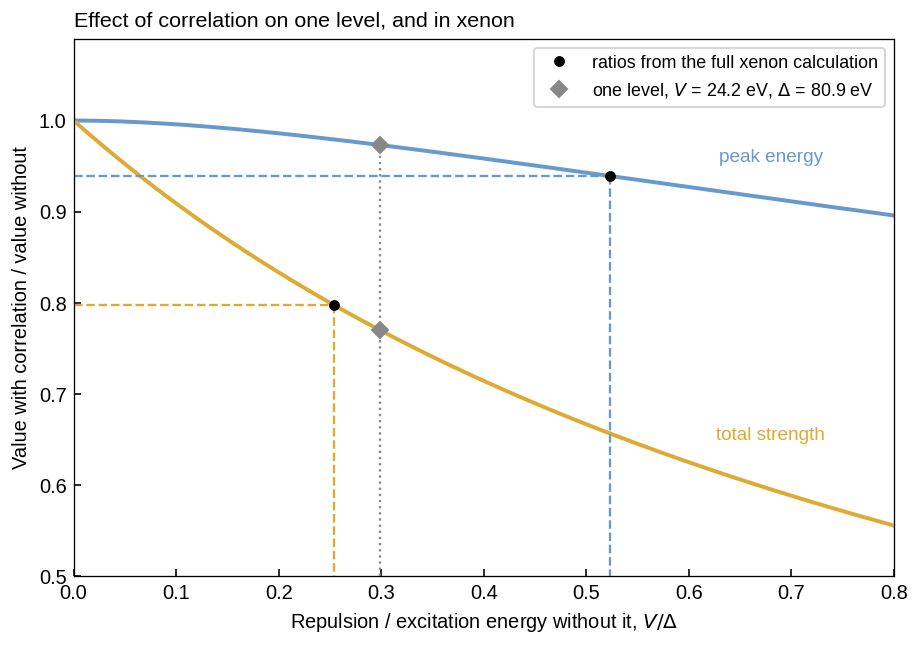

The black points come from a calculation of 4d → f absorption in xenon, using the random phase approximation with exchange and frozen Hartree–Fock orbitals. "Correlation" here means ground-state correlation: pairs of 4d → f excitations already mixed into the ground state. The curves replace the whole absorption band by one level with excitation energy $\Delta$, raised by a repulsion $V$ between transition dipoles.

A colleague knows only the total oscillator strength with and without correlation. She uses it to fix $V/\Delta$, then predicts from the one-level model how far correlation lowers the absorption peak. How does her predicted lowering compare with that of the full calculation?

**A.** It is about three times as large.

**B.** It is about equal.

**C.** It is a little under half as large.

**D.** It is about one third as large.

**Answer: D.**

Start at the black point on the yellow curve and go straight up to the blue curve. The drop below 1 there is her prediction; the drop at the blue curve's own black point is the full result. They are about 0.02 and 0.06.

The model also links the two ratios without $V/\Delta$. If $q$ is the fraction of strength removed by correlation,

$$\frac{\omega_{\rm with}}{\omega_{\rm without}}=\sqrt{1-q^2}.$$

Insert $q$ from the yellow curve's black point and you recover her ratio, 0.98. Strength is lost at first order in $V/\Delta$, but energy only at second order, which is why the yellow curve leaves the left axis steeply and the blue one flat.

The failed prediction says something about the band. Total strength is a sum over the whole spectrum, whereas the peak marks only its maximum. In the full calculation, correlation slightly raises the cross section at 90 eV but cuts it from 0.252 to 0.144 Å² at 120 eV. Such uneven removal can pull the maximum down further than a single level allows. The two ratios alone could not identify this cause, since a different effective coupling for the peak would also separate the black points.

**Why the others fail**

- **A** takes the fractional loss of strength as the fractional loss of energy. The drop at the yellow curve's black point is indeed about three times that at the blue one's, but the model does not make these losses equal.
- **B** would require both black points to lie on one vertical line. Their dashed lines reach the horizontal axis at clearly different places.
- **C** follows from the upper grey diamond. Its $V$ was taken from the upward shift of the peak caused by the interactions before correlation was included, not from the strength ratio she was given.